\section*{Induction time of autocatalytic hydride oxidation}

\subsection*{Problem}

A Si(100) wafer leaves an HF-last clean and waits in humid cleanroom air. The model surface starts with hydride sites, and each site is either still a hydride or oxidized. Let $\theta$ be the oxidized fraction of these sites. Oxidized sites promote attack on the remaining hydrides, and the coverage obeys
\begin{equation}
\frac{d\theta}{dt}=(k_0+k_1\theta)(1-\theta).
\label{eq:rate}
\end{equation}
Here $k_0$ is the attack rate per remaining hydride on a surface without oxidized sites, and $k_1\theta$ is the increase of that rate caused by oxidized sites. Three premises stand behind this equation: temperature and humidity are constant, so $k_0$ and $k_1$ are constants; each hydride responds to the mean coverage $\theta$; and oxidized sites do not revert to hydrides.

The data are:
\begin{itemize}
\item spontaneous rate constant, assumed: $k_0=4 \times 10^{-7}\ \mathrm{s^{-1}}$;
\item promotion rate constant, assumed: $k_1=2 \times 10^{-5}\ \mathrm{s^{-1}}$;
\item largest oxidized fraction accepted by the next process step: $\theta_{\mathrm{m}}=0.05$;
\item oxidized fraction left by an incomplete clean, for part (d): $\theta_0=0.02$.
\end{itemize}

Find the following.
\begin{enumerate}
\item[(a)] The half-oxidation time $t_{1/2}$ of an initially clean surface, $\theta(0)=0$, and its value without promotion.
\item[(b)] The induction time $t_{\mathrm{ind}}$, defined as the time at which the tangent to $\theta(t)$ at its steepest point crosses $\theta=0$.
\item[(c)] The permitted waiting time $t_{\mathrm{m}}$, at which a clean surface reaches $\theta_{\mathrm{m}}$.
\item[(d)] The waiting time that remains if the surface starts at $\theta_0$.
\item[(e)] Whether halving $k_0$ or halving $k_1$ gives the longer $t_{1/2}$, and which gives the longer $t_{\mathrm{m}}$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Half-oxidation time}

\textbf{Predict.} The right-hand side of (\ref{eq:rate}) contains $\theta$ but not $t$. Which first step turns the equation into an integral?

Separate the variables. All factors with $\theta$ go to one side:
\begin{equation}
\frac{d\theta}{(k_0+k_1\theta)(1-\theta)}=dt .
\end{equation}
The left side splits into partial fractions. With $K=k_0+k_1$,
\begin{equation}
\frac{1}{(k_0+k_1\theta)(1-\theta)}
=\frac{1}{K}\left[\frac{k_1}{k_0+k_1\theta}+\frac{1}{1-\theta}\right].
\end{equation}
To check this, put the bracket over a common denominator. Its numerator is $k_1(1-\theta)+k_0+k_1\theta=K$, which cancels the prefactor.

\textbf{Predict.} Each fraction integrates to a logarithm. What sign does the second one carry?

The integral of $1/(1-\theta)$ is $-\ln(1-\theta)$. Integration from $0$ to $\theta$ therefore gives
\begin{equation}
t(\theta)=\frac{1}{K}\ln\frac{k_0+k_1\theta}{k_0(1-\theta)} .
\label{eq:time}
\end{equation}
Solving for the coverage yields
\begin{equation}
\theta(t)=\frac{k_0\left(e^{Kt}-1\right)}{k_1+k_0e^{Kt}} .
\label{eq:cov}
\end{equation}
At $t=0$ the numerator vanishes, as the clean start requires. As $t\to\infty$ the coverage tends to 1.

Now set $\theta=1/2$ in (\ref{eq:time}). The argument of the logarithm becomes $(k_0+k_1/2)/(k_0/2)=2+k_1/k_0$, so
\begin{equation}
t_{1/2}=\frac{\ln(2+k_1/k_0)}{k_0+k_1}.
\label{eq:half}
\end{equation}
The logarithm is a pure number and the denominator has the unit $\mathrm{s^{-1}}$, so the result is a time. With the data,
\begin{equation}
t_{1/2}=\frac{\ln(52)}{2.04 \times 10^{-5}\ \mathrm{s^{-1}}}
=1.94 \times 10^{5}\ \mathrm{s}.
\end{equation}

\textbf{Predict.} What should (\ref{eq:half}) become when $k_1=0$?

Each hydride is then attacked at the constant rate $k_0$, which is first-order decay. The formula gives its half-life:
\begin{equation}
t_{1/2}^{(0)}=\frac{\ln 2}{k_0}=1.73 \times 10^{6}\ \mathrm{s}.
\end{equation}
Promotion shortens the half-oxidation time of this model surface by a factor of $8.95$.

\subsubsection*{(b) Induction time}

\textbf{Predict.} The first factor in (\ref{eq:rate}) grows with $\theta$ and the second shrinks. Under which condition does the rate rise at first?

Differentiate the rate with respect to coverage:
\begin{equation}
\frac{d}{d\theta}\left[(k_0+k_1\theta)(1-\theta)\right]=k_1-k_0-2k_1\theta .
\end{equation}
At $\theta=0$ this is positive if $k_1>k_0$. The data satisfy that condition, since $k_1/k_0=50$. The derivative vanishes at
\begin{equation}
\theta^*=\frac{k_1-k_0}{2k_1}=0.490,
\end{equation}
and because it falls steadily with $\theta$, the rate has its maximum there. At this coverage $k_0+k_1\theta^*=K/2$ and $1-\theta^*=K/(2k_1)$. The maximum rate is their product:
\begin{equation}
\left.\frac{d\theta}{dt}\right|_{\mathrm{max}}=\frac{K^2}{4k_1}
=5.20 \times 10^{-6}\ \mathrm{s^{-1}}.
\end{equation}
The same two factors in (\ref{eq:time}) give the time of the maximum:
\begin{equation}
t^*=\frac{\ln(k_1/k_0)}{K}=1.92 \times 10^{5}\ \mathrm{s}.
\end{equation}

\textbf{Predict.} The tangent passes through the point $(t^*,\theta^*)$ with the maximum slope. How far back in time must you follow it to reach $\theta=0$?

The distance is the height divided by the slope, $\theta^*/(K^2/4k_1)=2(k_1-k_0)/K^2$. Subtract it from $t^*$:
\begin{equation}
t_{\mathrm{ind}}=\frac{\ln(k_1/k_0)}{k_0+k_1}-\frac{2(k_1-k_0)}{(k_0+k_1)^2}.
\label{eq:ind}
\end{equation}
Numerically,
\begin{equation}
t_{\mathrm{ind}}=1.92 \times 10^{5}\ \mathrm{s}-9.42 \times 10^{4}\ \mathrm{s}
=9.76 \times 10^{4}\ \mathrm{s}.
\end{equation}

Is this time positive for every $k_1>k_0$? Write $r=k_1/k_0$ and multiply (\ref{eq:ind}) by $K$. The result is $f(r)=\ln r-2(r-1)/(r+1)$, which is zero at $r=1$ and has the derivative
\begin{equation}
f'(r)=\frac{(r-1)^2}{r(r+1)^2}.
\end{equation}
This is positive for $r>1$, so $f$ rises from zero and the induction time is positive.

\subsubsection*{(c) Permitted waiting time}

\textbf{Predict.} Could the wafer wait for the whole induction time and still meet the limit $\theta_{\mathrm{m}}$?

The tangent is at zero when $t=t_{\mathrm{ind}}$, but the coverage is not. Equation (\ref{eq:cov}) gives
\begin{equation}
\theta(t_{\mathrm{ind}})=0.110,
\end{equation}
which exceeds the limit of $0.05$. The permitted time must come from (\ref{eq:time}) with $\theta=\theta_{\mathrm{m}}$:
\begin{equation}
t_{\mathrm{m}}=\frac{1}{K}\ln\frac{k_0+k_1\theta_{\mathrm{m}}}{k_0(1-\theta_{\mathrm{m}})}
=\frac{\ln(3.68)}{2.04 \times 10^{-5}\ \mathrm{s^{-1}}}
=6.39 \times 10^{4}\ \mathrm{s}.
\end{equation}
This is shorter than the induction time, so $t_{\mathrm{ind}}$ cannot serve as the waiting limit here.

The coverage curve crosses the limit $\theta_{\mathrm{m}}=0.05$ before the steepest tangent rises from zero. The plot shows $\theta(t)$ from (\ref{eq:cov}) for a clean start, with $k_0=4 \times 10^{-7}\ \mathrm{s^{-1}}$ and $k_1=2 \times 10^{-5}\ \mathrm{s^{-1}}$, together with this tangent, which is replaced by zero before $t_{\mathrm{ind}}$.

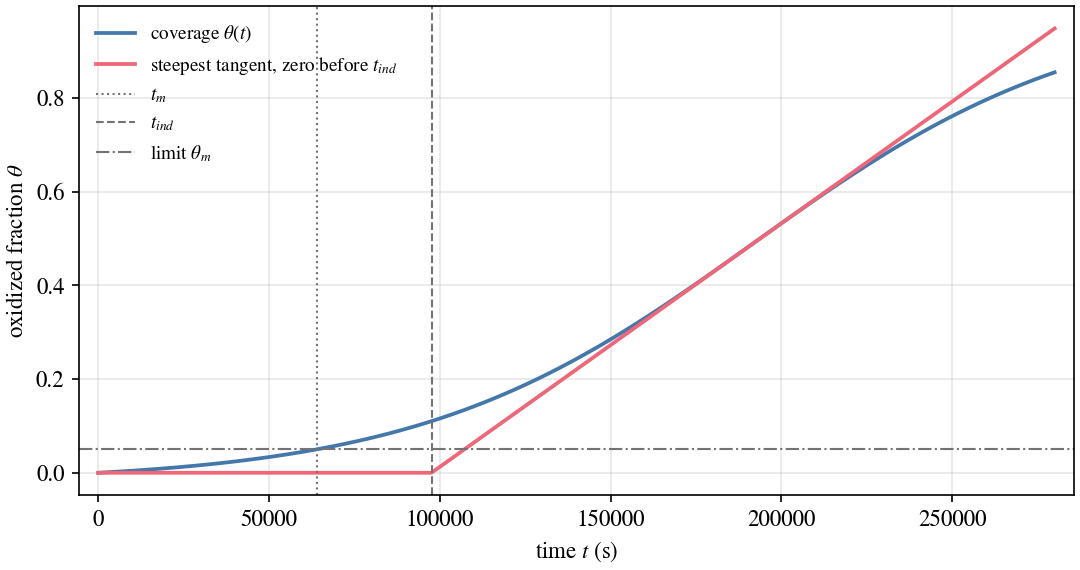

\subsubsection*{(d) A surface that starts partly oxidized}

\textbf{Predict.} Must the integration be repeated for the new starting coverage?

No. Equation (\ref{eq:rate}) has no explicit time dependence, so a surface that starts at $\theta_0$ follows the clean-start curve from the point where that curve reaches $\theta_0$. The incomplete clean advances the clock by
\begin{equation}
t(\theta_0)=\frac{1}{K}\ln\frac{k_0+k_1\theta_0}{k_0(1-\theta_0)}
=3.50 \times 10^{4}\ \mathrm{s}.
\end{equation}
The remaining waiting time is the difference
\begin{equation}
t_{\mathrm{m}}-t(\theta_0)=6.39 \times 10^{4}\ \mathrm{s}-3.50 \times 10^{4}\ \mathrm{s}
=2.90 \times 10^{4}\ \mathrm{s}.
\end{equation}
The residue $\theta_0$ is less than half of the permitted coverage $\theta_{\mathrm{m}}$, yet it uses up more than half of the permitted time. The reason is that the early part of the curve is slow: at $\theta_0$ the attack rate per hydride has risen from $k_0$ to
\begin{equation}
k_0+k_1\theta_0=8.00 \times 10^{-7}\ \mathrm{s^{-1}},
\end{equation}
which is twice $k_0$.

\subsubsection*{(e) Which rate constant matters more?}

\textbf{Predict.} Suppose a change of storage conditions halves one rate constant and leaves the other alone. Does the same choice give the longer $t_{1/2}$ and the longer $t_{\mathrm{m}}$?

Put the halved constants into (\ref{eq:half}) and into (\ref{eq:time}) with $\theta=\theta_{\mathrm{m}}$, starting from a clean surface:

\begin{center}
\begin{tabular}{lcc}
\hline
Case & $t_{1/2}$ (s) & $t_{\mathrm{m}}$ (s)\\
\hline
Original constants & $1.94 \times 10^{5}$ & $6.39 \times 10^{4}$\\
$k_0$ halved & $2.29 \times 10^{5}$ & $9.12 \times 10^{4}$\\
$k_1$ halved & $3.17 \times 10^{5}$ & $8.29 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

The two targets call for different choices. Halving $k_1$ gives the longer half-oxidation time, while halving $k_0$ gives the longer permitted waiting time.

\textbf{Predict.} At which coverage do spontaneous and promoted attack contribute equally?

They are equal when $k_0=k_1\theta$, that is, at $\theta=k_0/k_1=0.0200$. With the original constants this coincides with $\theta_0$ of part (d), so the clean surface reaches it after $t(\theta_0)=3.50 \times 10^{4}\ \mathrm{s}$. Until then the spontaneous term is the larger one. This period makes up the fraction
\begin{equation}
\frac{t(\theta_0)}{t_{\mathrm{m}}}=0.547
\end{equation}
of the permitted waiting time, but the smaller fraction
\begin{equation}
\frac{t(\theta_0)}{t_{1/2}}=0.181
\end{equation}
of the half-oxidation time. The short wait is spent mostly under spontaneous attack, and the path to half oxidation mostly under promoted attack.

\subsection*{Answers}

For the model surface with the assumed rate constants:
\begin{itemize}
\item[(a)] $t_{1/2}=\ln(2+k_1/k_0)/(k_0+k_1)=1.94 \times 10^{5}\ \mathrm{s}$, against $1.73 \times 10^{6}\ \mathrm{s}$ without promotion.
\item[(b)] $t_{\mathrm{ind}}=9.76 \times 10^{4}\ \mathrm{s}$ by the tangent definition.
\item[(c)] $t_{\mathrm{m}}=6.39 \times 10^{4}\ \mathrm{s}$ from a clean start.
\item[(d)] $2.90 \times 10^{4}\ \mathrm{s}$ remain after the incomplete clean.
\item[(e)] Halving $k_1$ gives the longer $t_{1/2}$; halving $k_0$ gives the longer $t_{\mathrm{m}}$.
\end{itemize}